# Overspill load of a short solder joint on a non-wetting mask

Dear colleague,

You asked how hard a die may be pressed onto molten microbumps before the solder leaves its pads. Here is the question as a problem with data, followed by its solution.

## Problem

A molten Sn-Ag microbump joins two coaxial circular pads of radius $a=$ 25 µm. Each pad is bordered by a flush silicon nitride mask. The load on the die is raised slowly from zero, and the joint height is $h=$ 5 µm at the moment when the contact line first starts to move onto the mask. The model takes an assumed surface tension $\gamma=$ 0.5 N/m and an assumed advancing contact angle $\theta_m=$ 130° of the solder on the mask. The die stays parallel to the substrate and rests on 1000 identical bumps, which share the load equally.

1. Find the overspill load per bump to leading order in $h/a$.
2. Find the first correction in $h/a$, and bounds on the load.
3. Does the solder stay on its pads at a total load of 0.15 N?

**Premises and conventions.** The solder covers both pads up to their edges, and its receding angle on the pads is well below 90°. The liquid is in equilibrium, its weight is left out, and its surface is axisymmetric, bulged outward and mirror symmetric about mid-height. The load $W$ is the net downward force on one joint, beyond the force of the ambient pressure. The angle $\theta$ is measured through the liquid, between the plane of the mask and the liquid surface at the pad edge. The line stays pinned while $\theta<\theta_m$ and starts to advance at $\theta=\theta_m$, with $90^\circ<\theta_m<180^\circ$.

## Solution

### Pressure in the joint

Let $r(z)$ be the surface profile, with $z=0$ at the lower pad, and let $\varphi$ be its tilt from the vertical, so that $dr/dz=\tan\varphi$. At the lower edge $\varphi=\theta-90^\circ$. With the abbreviations $C=|\cos\theta|$ and $S=\sin\theta$, this gives $\sin\varphi=C$ and $\cos\varphi=S$ there. At mid-height $\varphi=0$ by symmetry.

The Young–Laplace law for the excess pressure $\Delta p$ of the liquid reads

$$\frac{\Delta p}{\gamma}=\frac{\cos\varphi}{r}-\frac{d(\sin\varphi)}{dz}.$$

Since $\Delta p$ is uniform, integration from $z=0$ to $z=h/2$ gives

$$\frac{\Delta p}{\gamma}=\frac{2C}{h}+\frac{2}{h}\int_0^{h/2}\frac{\cos\varphi}{r}\,dz .$$

The surface bulges outward, so $r\ge a$ and the integrand lies between 0 and $1/a$. Therefore

$$\frac{2C}{h}\le\frac{\Delta p}{\gamma}\le\frac{2C}{h}+\frac1a .$$

### Force balance

Cut the liquid just above the lower pad and consider everything above the cut. The excess pressure pushes this part up with $\pi a^2\Delta p$. Surface tension pulls it down along the rim with $2\pi a\gamma S$, and the load pushes it down with $W$. Equilibrium requires

$$W=\pi a^2\Delta p-2\pi a\gamma S .$$

Inserting the bounds on the pressure, we get

$$\frac{2\pi a^2\gamma C}{h}-2\pi a\gamma S\;\le\; W\;\le\;\frac{2\pi a^2\gamma C}{h}+\pi a\gamma(1-2S).$$

At fixed $\theta$, the terms beside $2\pi a^2\gamma C/h$ are smaller than it by a factor of order $h/a$. Setting $\theta=\theta_m$ gives the overspill load to leading order:

$$\boxed{W_0=\frac{2\pi a^2\gamma\,|\cos\theta_m|}{h}}$$

### Why the line stays pinned below this load

To leading order the pressure law makes $\sin\varphi$ linear in $z$, so the profile is a circular arc of radius $h/(2C)$. It bulges by $h(1-S)/(2C)$, which is proportional to $h$. The bulge therefore adds a volume of order $ah^2$ to the cylinder volume $\pi a^2h$. For a fixed solder volume $V$, the height is thus $V/(\pi a^2)$ to leading order, whatever the load. The load is then proportional to $|\cos\theta|$, which grows as $\theta$ goes from 90° to 180°. Pressing harder opens the edge angle steadily, and it reaches $\theta_m$ at $W_0$.

### Part 1: numbers to leading order

With $|\cos\theta_m|=$ 0.643,

$$W_0=\frac{2\pi\,(25\ \mathrm{\mu m})^2\,(0.5\ \mathrm{N/m})\,(0.643)}{5\ \mathrm{\mu m}} .$$

The units combine to µm · N/m = µN, and the result is $W_0=$ 252 µN per bump.

### Part 2: first correction and bounds

In the remaining integral, replace $r$ by $a$ and use the linear law $\sin\varphi=C(1-2z/h)$. With $u=\sin\varphi$,

$$\int_0^{h/2}\cos\varphi\,dz=\frac{h}{2C}\int_0^{C}\sqrt{1-u^2}\,du=\frac{h}{4C}\left(CS+\arcsin C\right).$$

Put this into the pressure and then into the force balance. At $\theta=\theta_m$, where $\arcsin C=\theta_m-\pi/2$ in radians, the load through first order is

$$W_1=W_0\left[1+\frac{h}{a}\,k\right],\qquad k=\frac{1}{4C}\left(\frac{\theta_m-\pi/2}{C}-3S\right).$$

Here $h/a=$ 0.200 and $k=$ −0.471, both without units. The correction lowers the load by 9.4 percent, to $W_1=$ 229 µN.

The bounds from the force balance need no expansion. They place the overspill load between 192 µN and 232 µN. The upper bound lies below $W_0$ because $2S>1$ at this angle.

As a check, I solved the full Young–Laplace equation numerically for the same $a$, $h$ and $\theta_m$, with $r=a$ and $\sin\varphi=C$ at the edge and $\varphi=0$ at mid-height. The force balance then gives 228 µN, and $W_1$ agrees with this to within one percent.

### Part 3: the whole die

The load per bump is

$$\frac{0.15\ \mathrm{N}}{1000}=150\ \mathrm{\mu N},$$

which is below the lower bound of 192 µN. Since the load rises from zero and the line first moves at a load above that bound, the solder is still pinned at 0.15 N.

For the whole die, the numerical solution puts the start of overspill at 0.228 N, while the leading-order formula gives 0.252 N. For this model bump, then, set your press limit by the lower bound, 0.192 N in total: the leading-order formula alone would let you press past the point of overspill.

The leading-order load lies above the upper bound at every joint height shown. The curves give the overspill load per bump against the height $h$ at which the line starts to move, with $a=$ 25 µm, $\gamma=$ 0.5 N/m and $\theta_m=$ 130° held fixed. The lower bound meets the applied load of 150 µN at $h=$ 6.0 µm, so for taller joints this bound no longer guarantees that the solder stays on its pads.

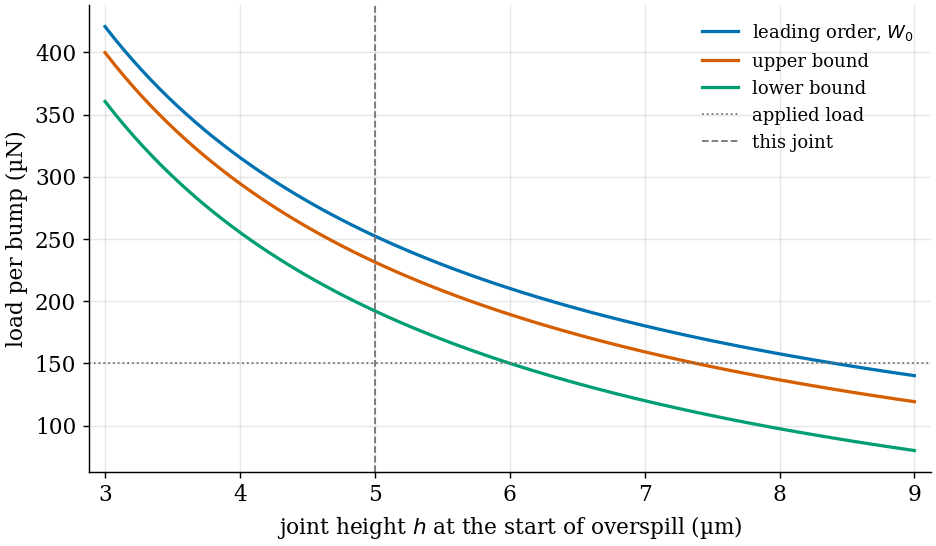

